**Question.** I want to follow the growth of Pb on Cu(111) through the curvature of the substrate. Suppose the first monolayer wets the surface and has no bulk stress. The product of film stress and film thickness is then zero, so why should the curvature change at all? I have seen the step written as $f_{\rm film}+f_{\rm int}-f_{\rm sub}$. Where does that come from, and what replaces it when only part of the surface is covered?

## Answer

Curvature responds to the total force per width at the front face, and surfaces and interfaces carry such forces too. Wetting replaces one surface by another surface plus an interface, which can change the total even when the film's bulk stress is zero.

### Premises and conventions

- The substrate is a free, thin plate of thickness $h_s$ with small slopes. Temperature is constant.
- Strain $\varepsilon$ is equibiaxial, $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon$, and is measured from the equilibrium state of the bare plate. Areas are also measured in that state.
- Tension is positive. Curvature $\kappa$ is the change from the bare plate, positive when the coated face becomes concave.
- The film follows the substrate strain without sliding, its number of atoms is fixed during straining, and its bulk stress is zero at $\varepsilon=0$.
- All surface and interface stresses are isotropic in the plane and are treated as constant over the small bending strain. The back face does not change.

### Step 1: force per width from free energy

Let a layer at the front face have free energy $\Phi(\varepsilon)$ per reference area. Stretch a square of side $L$ by $d\varepsilon$ in both directions. A force per width $F$ means a force $FL$ across each section, moved through $L\,d\varepsilon$, in two directions. The work is $2FL^2d\varepsilon$, and it equals $L^2d\Phi$. Hence

$$F=\frac12\left.\frac{d\Phi}{d\varepsilon}\right|_{0}.$$

For a single surface with free energy $\gamma$ per *current* area, $\Phi=(1+\varepsilon)^2\gamma(\varepsilon)$. Its force per width is the surface stress

$$f=\gamma(0)+\frac12\left.\frac{d\gamma}{d\varepsilon}\right|_0 .$$

The same definition serves for the interface, with both sides strained together.

### Step 2: replace the bare surface

Before deposition the front face contributes $\Phi_0=\Phi_{\rm sub}$. After complete coverage it contributes

$$\Phi_1=h_f w_f(\varepsilon)+\Phi_{\rm film}(\varepsilon)+\Phi_{\rm int}(\varepsilon),$$

where $h_f$ is the film thickness and $w_f$ the bulk free energy per reference volume. Apply Step 1 to the difference:

$$\Delta F=h_f\sigma_f+f_{\rm film}+f_{\rm int}-f_{\rm sub},\qquad \sigma_f=\frac12\left.\frac{dw_f}{d\varepsilon}\right|_0 .$$

The film is unstrained, so $\sigma_f=0$ and

$$\boxed{\Delta F=f_{\rm film}+f_{\rm int}-f_{\rm sub}}$$

Two consequences follow.

1. **The split is a convention for a monolayer.** Adding any function $g(\varepsilon)$ to $\Phi_{\rm film}$ and subtracting it from $\Phi_{\rm int}$ leaves $\Phi_1$ unchanged. The step therefore depends on the sum $f_{\rm film}+f_{\rm int}$, the stress of the covered surface as a whole.
2. **Wetting does not fix the sign of the step.** With $\Delta\gamma=\gamma_{\rm film}+\gamma_{\rm int}-\gamma_{\rm sub}$, Step 1 gives $\Delta F=\Delta\gamma+\frac12\,d\Delta\gamma/d\varepsilon$. A negative $\Delta\gamma$ favours coverage, but the derivative is a separate quantity.

### Step 3: partial coverage

Let the film cover a fraction $\theta$ of the reference area, in patches that repeat periodically along the plate. "No edge effects" means that the patch edges add no strain-dependent free energy and no forces of their own. At uniform strain the mean free energy is

$$\Phi_\theta=\theta\Phi_1+(1-\theta)\Phi_0 .$$

The fraction $\theta$ stays fixed during straining, because the film atoms move with the substrate. Differentiation gives

$$\Delta F_\theta=\theta\,(f_{\rm film}+f_{\rm int}-f_{\rm sub}).$$

The strain near the patches need not be uniform, so this mean must be shown to control the bending. Split the strain at each depth into its lateral mean and a fluctuation of zero lateral mean. The substrate moduli do not vary laterally, so the cross term between mean and fluctuation averages to zero in the elastic energy. Take the energy of the front face, film included, to first order in strain, so that the film's own stiffness is neglected. The fluctuation then adds a term that does not contain the mean strain. Under this premise, minimisation over the mean strain involves the patches through $\Delta F_\theta$ alone.

### Step 4: from force to curvature

Put $z=0$ at the middle of the plate and the coated face at $z=h_s/2$. The mean strain is $\varepsilon(z)=\varepsilon_0-\kappa z$. The plate has biaxial modulus $M_s$, so its in-plane stress changes by $M_s\varepsilon$ and the quadratic elastic energy density is $M_s\varepsilon^2$. The bare plate was in equilibrium, so its own linear terms cancel. What remains per area is

$$U=\int_{-h_s/2}^{h_s/2}M_s(\varepsilon_0-\kappa z)^2dz+2\Delta F\left(\varepsilon_0-\frac{\kappa h_s}{2}\right)$$

$$\phantom{U}=M_s\left(h_s\varepsilon_0^2+\frac{h_s^3\kappa^2}{12}\right)+2\Delta F\,\varepsilon_0-\Delta F\,h_s\kappa .$$

Setting both derivatives to zero gives

$$\varepsilon_0=-\frac{\Delta F}{M_sh_s},\qquad \kappa=\frac{6\,\Delta F}{M_sh_s^2}.$$

This is Stoney's relation, with $\Delta F$ where a stressed film would have $\sigma_fh_f$. For partial coverage, replace $\Delta F$ by $\Delta F_\theta$.

Bending also strains the film a little. The strain at the coated face is $\varepsilon_0-\kappa h_s/2=-4\Delta F/(M_sh_s)$. If the film has biaxial modulus $M_f$ and is treated as a sheet at that face, it adds the energy $M_fh_f(\varepsilon_0-\kappa h_s/2)^2$. Repeating the minimisation divides $\kappa$ by $1+4r$, with $r=M_fh_f/(M_sh_s)$. The boxed step is the force at the reference strain, before this response.

### Step 5: the modulus of a (111) plate

Let $\mathbf n$ be the unit vector along [111] and $\varepsilon_n$ the normal strain. In the cubic axes the strain tensor is $\varepsilon\,\mathbf 1+(\varepsilon_n-\varepsilon)\,\mathbf n\mathbf n$. With $B=C_{11}+2C_{12}$, each diagonal stress is $s=B(2\varepsilon+\varepsilon_n)/3$ and each off-diagonal stress is $t=2C_{44}(\varepsilon_n-\varepsilon)/3$.

The normal stress $s+2t$ must vanish at a free face, so

$$\varepsilon_n=\frac{4C_{44}-2B}{B+4C_{44}}\,\varepsilon .$$

The in-plane stress is $s-t$. Inserting $\varepsilon_n$ gives $s-t=M\varepsilon$ with

$$M=\frac{6C_{44}\,(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}} .$$

### Numerical illustration: a Pb monolayer on Cu(111)

The elastic constants are compiled room-temperature values listed by D. N. Blaschke:

| | $C_{11}$ (GPa) | $C_{12}$ (GPa) | $C_{44}$ (GPa) | $M$ for (111) (GPa) |
|---|---|---|---|---|
| Cu | 168.3 | 121.2 | 75.7 | 261 |
| Pb | 49.66 | 42.31 | 14.98 | 62.1 |

The plate is 200 µm thick. The surface quantities are assumed model parameters: $f_{\rm film}=$ 0.8 N/m, $f_{\rm int}=$ −0.2 N/m, $f_{\rm sub}=$ 1.5 N/m and $h_f=$ 0.3 nm. The monolayer is also assumed to be unstrained, (111) oriented and as stiff as bulk Pb. The results below are therefore those of the model.

For the complete monolayer,

$\Delta F=$ 0.8 + (−0.2) − 1.5 = −0.900 N/m.

The curvature changes by $\kappa=$ −5.16 × 10⁻⁴ m⁻¹. The negative sign means that the coated face becomes convex, as it would under a compressive film. At a coverage $\theta=$ 0.4 without edge effects, the force change is −0.360 N/m and the curvature change is −2.07 × 10⁻⁴ m⁻¹.

The curvature follows the coverage along a straight line, which can fall, stay at zero or rise, depending on the stress of the covered surface. The plot shows the model without edge effects for $f_{\rm film}=$ 0.8 N/m and for two further assumed values, 1.7 and 2.6 N/m, with $f_{\rm int}=$ −0.2 N/m, $f_{\rm sub}=$ 1.5 N/m and the plate thickness of 200 µm held fixed. On the flat line $f_{\rm film}+f_{\rm int}$ equals $f_{\rm sub}$, so the monolayer grows without any curvature signal.

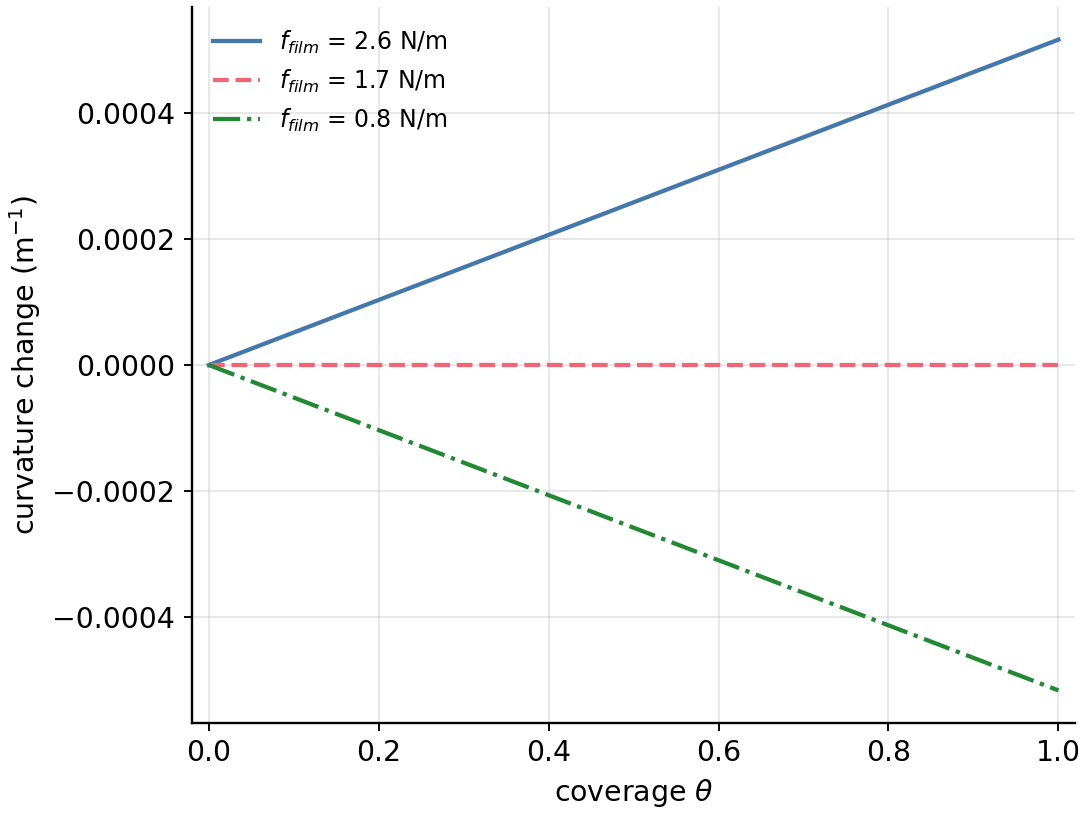

The film's response to bending reduces the full-coverage curvature by a fraction of about $4r=$ 1.4 × 10⁻⁶. Dividing the full step by $h_f$ would suggest a film stress of −3 GPa, although the bulk stress of this film at the reference strain is zero. The whole step comes from exchanging the bare Cu surface for the covered one.